# The stationary reactive layer in dry oxidation of Si(111)

Dear colleague,

When oxygen diffuses and reacts with silicon at a finite rate, the boundary between oxide and silicon is a layer with a profile of its own. This letter derives that profile, shows that its shape does not change with time, and obtains the growth law. The linear coefficient of that law turns out to depend on where in the layer the thickness is read.

## 1. Premises and conventions

The coordinate $x$ runs from the gas-side surface, $x=0$, along the (111) normal into the wafer, which fills $x>0$. A prime on a function of $x$ means $\partial/\partial x$. The two fields are

- $c(x,t)$, the number density of mobile O$_2$ molecules,
- $s(x,t)$, the number density of unreacted, immobile silicon sites.

One molecule converts one site, Si + O$_2$ → SiO$_2$, at the rate $Kcs$ per volume. The diffusivity $D$ and the rate constant $K$ have the same values everywhere. The network neither swells nor flows, so oxide thickness and consumed silicon depth are the same length in this model. Then

$$
\frac{\partial c}{\partial t}=D\,c''-Kcs,\qquad \frac{\partial s}{\partial t}=-Kcs .
$$

The wafer starts without oxide, $s(x,0)=s_0$. The surface is held at $c(0,t)=C_0$ for $t>0$. Deep in the silicon no oxygen has arrived: $c$ and its time integral tend to zero as $x\to\infty$.

Three combinations of the constants organise the problem:

$$
\lambda=\sqrt{\frac{D}{Ks_0}},\qquad \theta=KC_0t,\qquad \varepsilon=\frac{C_0}{s_0}.
$$

With $y=x/\lambda$, $a=c/C_0$ and $u=s/s_0$, division of the first equation by $KC_0s_0$ and of the second by $KC_0s_0$ gives

$$
\varepsilon\,\frac{\partial a}{\partial\theta}=\frac{\partial^2a}{\partial y^2}-au,\qquad \frac{\partial u}{\partial\theta}=-au .
$$

The last premise is quasi-steady diffusion: the term with $\varepsilon$ is set to zero. Section 6 checks this premise against the oxygen balance of the solution. In the original variables it reads

$$
D\,c''=Kcs=-\frac{\partial s}{\partial t}. \tag{1}
$$

## 2. The profile equation

Define the accumulated exposure of a site to oxygen,

$$
\varphi(x,t)=K\int_0^t c(x,t')\,dt' .
$$

The silicon equation is $\partial\ln s/\partial t=-Kc$. Integrated from the uniform initial state, it gives

$$
s=s_0e^{-\varphi}. \tag{2}
$$

Now integrate (1) over time from $0$ to $t$. The left side becomes $(D/K)\varphi''$, and the right side becomes $s_0-s$. Hence

$$
\frac{D}{K}\varphi''=s_0-s .
$$

Since $\ln s=\ln s_0-\varphi$, this is an equation for the silicon density alone:

$$
(\ln s)''=\frac{K}{D}\,(s-s_0). \tag{3}
$$

In terms of the exposure it reads

$$
\lambda^2\varphi''=1-e^{-\varphi}. \tag{4}
$$

Time does not appear in (4). It enters through the surface condition $\varphi(0,t)=KC_0t=\theta$. The other condition is $\varphi\to0$ as $x\to\infty$.

## 3. First integral and invariant shape

First, the sign of the slope. A concentration is not negative, so $\varphi\ge0$. If $\varphi$ vanished at a finite $x>0$, that point would be a minimum with $\varphi'=0$. Uniqueness of the solution of (4) would then make $\varphi$ zero everywhere, against $\varphi(0,t)=\theta>0$. So $\varphi>0$, and (4) gives $\varphi''>0$. A convex function that tends to zero at infinity has a slope that also tends to zero there. As the slope increases towards zero, $\varphi'<0$ at every finite $x$.

Next, define for $p\ge0$

$$
W(p)=\sqrt{2\,(p-1+e^{-p})},\qquad W\,\frac{dW}{dp}=1-e^{-p}. \tag{5}
$$

Here $W(0)=0$, and $W$ increases with $p$. Multiply (4) by $2\varphi'$:

$$
\left(\lambda^2\varphi'^2\right)'=2(1-e^{-\varphi})\varphi'=\left(W(\varphi)^2\right)' .
$$

Both brackets vanish at infinity, so they are equal. With the negative slope,

$$
\lambda\varphi'=-W(\varphi). \tag{6}
$$

Separating the variables and starting from the surface gives the full profile in implicit form:

$$
x=\lambda\int_{\varphi}^{\theta}\frac{dp}{W(p)}. \tag{7}
$$

Let $x_h(t)$ be the depth at which half the silicon has reacted, $s=s_0/2$ or $\varphi=\ln2$. It lies inside the wafer once $\theta>\ln2$. Subtracting (7) at that depth from (7) at a general depth gives

$$
x-x_h(t)=\lambda\int_{\varphi}^{\ln2}\frac{dp}{W(p)}. \tag{8}
$$

The right side contains no time. The profile therefore moves without changing shape, although its speed varies. The surface merely cuts it off at $x=0$.

Equation (8) also fixes the width. Between the levels $s=s_0/10$ and $s=9s_0/10$ the distance is

$$
w=\lambda\int_{\ln(10/9)}^{\ln10}\frac{dp}{W(p)}, \tag{9}
$$

which equals 3.45 $\lambda$. This width applies once the lower level has entered the wafer, at $\theta>\ln10$.

## 4. Thickness and growth law

The amount of reacted silicon defines a thickness without any choice of level:

$$
X(t)=\int_0^\infty\left(1-\frac{s}{s_0}\right)dx .
$$

By (2) and (4) the integrand is $\lambda^2\varphi''$. The slope vanishes at infinity, so (6) gives

$$
X=-\lambda^2\varphi'(0,t)=\lambda W(\theta).
$$

Squaring and inserting $\theta=KC_0t$ yields

$$
X^2=2\lambda^2\left(KC_0t-1+e^{-KC_0t}\right). \tag{10}
$$

The coefficient of $t$ is $2\lambda^2KC_0=2DC_0/s_0$. With

$$
B=\frac{2DC_0}{s_0},
$$

the growth law becomes

$$
X^2+2\lambda^2=Bt+2\lambda^2e^{-\theta}. \tag{11}
$$

At early times, $\theta\to0$, the expansion $W(\theta)^2=\theta^2+O(\theta^3)$ gives $X\to\lambda KC_0t$. The initial rate is thus $\lambda KC_0=B/(2\lambda)$. At late times the exponential vanishes, and $X^2=Bt-2\lambda^2$. For $X\gg\lambda$ this is the parabolic law $X^2=Bt$ to leading order.

## 5. What becomes of the linear coefficient

For comparison, take a sharp interface at depth $X$ with a surface reaction of velocity $k$. Steady diffusion through the oxide and reaction at the interface carry the same flux:

$$
\frac{D(C_0-c_i)}{X}=kc_i=s_0\frac{dX}{dt}.
$$

Eliminating the interface concentration $c_i$ gives

$$
\frac{dX}{dt}=\frac{B}{2X+A},\qquad A=\frac{2D}{k}. \tag{12}
$$

Its integral is the linear-parabolic law $X^2+AX=Bt+\text{constant}$.

For the reactive layer, differentiate (10):

$$
\frac{dX}{dt}=\frac{B}{2X}\left(1-e^{-\theta}\right).
$$

Solving (12) for $A$ and inserting this rate defines the linear coefficient that the layer displays at each moment:

$$
A(t)=\frac{B}{dX/dt}-2X=\frac{2X}{e^{\theta}-1}. \tag{13}
$$

As $\theta\to0$, $X\to\lambda\theta$ and $A\to2\lambda$. As $\theta\to\infty$, $X$ grows as $\sqrt{\theta}$ while the denominator grows exponentially, so $A\to0$. The late law for the reacted thickness therefore has no linear term. The finite reaction rate leaves the constant $2\lambda^2$ in (11).

The oxygen profile shows why. Differentiate (7) with respect to time at fixed $x$:

$$
0=\frac{KC_0}{W(\theta)}-\frac{1}{W(\varphi)}\frac{\partial\varphi}{\partial t}.
$$

Since $\partial\varphi/\partial t=Kc$,

$$
c=C_0\frac{W(\varphi)}{W(\theta)}. \tag{14}
$$

By (6) and (4), $\lambda W(\varphi)=-\lambda^2\varphi'$ is the integral of $1-s/s_0$ from $x$ to infinity. That integral equals $X$ minus its part between $0$ and $x$, so

$$
c=\frac{C_0}{X}\left[X-x+m(x)\right],\qquad m(x)=\int_0^x\frac{s}{s_0}\,dx'. \tag{15}
$$

Where the silicon is used up, $m$ vanishes and the concentration falls on a straight line. That line extrapolates to zero at $x=X$. A sharp interface placed at $X$ must then have $c_i=0$ at finite flux, which means $k\to\infty$ and $A\to0$.

A thickness read at the half-reacted level behaves differently. From (5), $dW/dp=(1-e^{-p})/W$, so

$$
\frac{1}{W}=\frac{dW}{dp}+\frac{e^{-p}}{W}.
$$

Insert this in (7) with $\varphi=\ln2$:

$$
x_h=X-\lambda W(\ln2)+\lambda\int_{\ln2}^{\theta}\frac{e^{-p}}{W(p)}\,dp .
$$

Extend the integral to infinity. The added piece is at most $e^{-\theta}/W(\theta)$, because $W$ increases. Even multiplied by $W(\theta)=X/\lambda$, it vanishes at late times. Therefore

$$
x_h\to X-\beta\lambda,\qquad \beta=W(\ln2)-\int_{\ln2}^{\infty}\frac{e^{-p}}{W(p)}\,dp . \tag{16}
$$

The integral gives $\beta=$ 0.161, a positive number. Substituting $X=x_h+\beta\lambda$ in $X^2+2\lambda^2=Bt$ yields the late law

$$
x_h^2+2\beta\lambda\,x_h=Bt-(2+\beta^2)\lambda^2 . \tag{17}
$$

This has a linear coefficient $A_h=2\beta\lambda$, equal to 0.322 $\lambda$. It arises from the distance between the half-reacted level and the depth $X$. Both descriptions refer to the same moving profile.

## 6. The two tails and the oxygen balance

On the silicon side $\varphi\to0$ and $W(\varphi)/\varphi\to1$. Equation (6) then gives $\varphi'/\varphi\to-1/\lambda$. Since $1-s/s_0=1-e^{-\varphi}$ approaches $\varphi$, the reacted fraction decays exponentially with the length $\lambda$.

On the oxide side, (15) and (14) give $\lambda W(\varphi)=X-x+m$. By (6),

$$
m=\lambda\int_\varphi^\theta\frac{e^{-p}}{W(p)}\,dp\le\frac{\lambda e^{-\varphi}}{W(\varphi)} .
$$

For large $\varphi$ both $m^2$ and $mW(\varphi)$ vanish. Squaring $X-x=\lambda W(\varphi)-m$ therefore gives $\varphi\to1+(X-x)^2/(2\lambda^2)$, and by (2)

$$
s\to s_0\exp\left[-1-\frac{(X-x)^2}{2\lambda^2}\right]. \tag{18}
$$

The unreacted silicon left in the oxide has a Gaussian tail. The layer is thus asymmetric, with one length $\lambda$ governing both sides.

It remains to check the quasi-steady premise. The omitted term $\partial c/\partial t$, integrated over depth, is the rate at which mobile oxygen accumulates. From (14) and $dx=-\lambda\,d\varphi/W(\varphi)$, the mobile amount per area is

$$
\int_0^\infty c\,dx=\frac{\lambda C_0}{W(\theta)}\int_0^\theta d\varphi=\frac{\lambda C_0\theta}{W(\theta)} .
$$

The reacted amount is $s_0X=s_0\lambda W(\theta)$. Their ratio is

$$
\rho=\frac{\varepsilon\,\theta}{W(\theta)^2}. \tag{19}
$$

It tends to $\varepsilon/2$ at late times and to $\varepsilon/\theta$ at early times. For $\varepsilon\ll1$, the stored oxygen is a small part of the balance once $\theta\gg\varepsilon$.

## 7. Numerical illustration: dry O$_2$ on Si(111)

Consider a model wafer with (111) orientation in dry O$_2$ at 1000 °C for 60 s. Temperature and orientation enter through the constants, for which I assume:

| Assumed parameter | Value |
|---|---|
| diffusivity $D$ | 10⁻⁸ cm²/s |
| rate constant $K$ | 10⁻¹⁷ cm³/s |
| surface concentration $C_0$ | 5 × 10¹⁶ cm⁻³ |
| silicon site density $s_0$ | 5 × 10²² cm⁻³ |

The results below belong to this model.

The layer length is $\lambda=$ 1.41 nm, and (9) gives a width $w=$ 4.88 nm. The parabolic constant is $B=$ 2 nm²/s, and the initial growth rate $B/(2\lambda)$ is 0.707 nm/s.

At the stated time $\theta=$ 30. Equation (10) gives

**$X=$ 10.77 nm.**

The purely parabolic value $\sqrt{Bt}$ is 10.95 nm. The difference comes from the term $2\lambda^2$ in (11). The half-reacted level lies at $x_h=$ 10.54 nm, and a late-time law written for that level has $A_h=$ 0.455 nm. For the reacted thickness $X$, the late-time linear coefficient is zero.

The ratio (19) of mobile to reacted oxygen is 5.17 × 10⁻⁷, which supports the quasi-steady premise for these parameters. The front has advanced by 7.62 layer lengths, while the shape of the layer has remained the one given by (8).

The three curves differ only by a vertical shift, which is the motion of the layer into the wafer without a change of shape. Each gives the depth $x$ at which a fraction $s/s_0$ of the silicon is still unreacted, after 15 s, 60 s and 135 s, with $D$, $K$, $C_0$ and $s_0$ held at the values in the table. Where a curve crosses the vertical line, its depth is $x_h$.

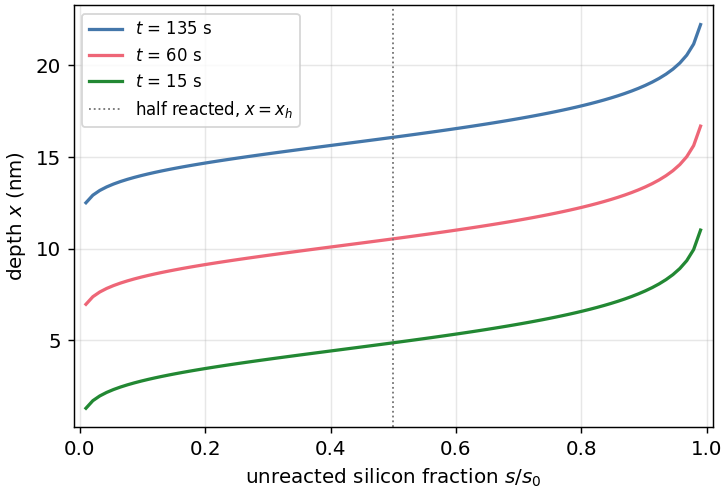

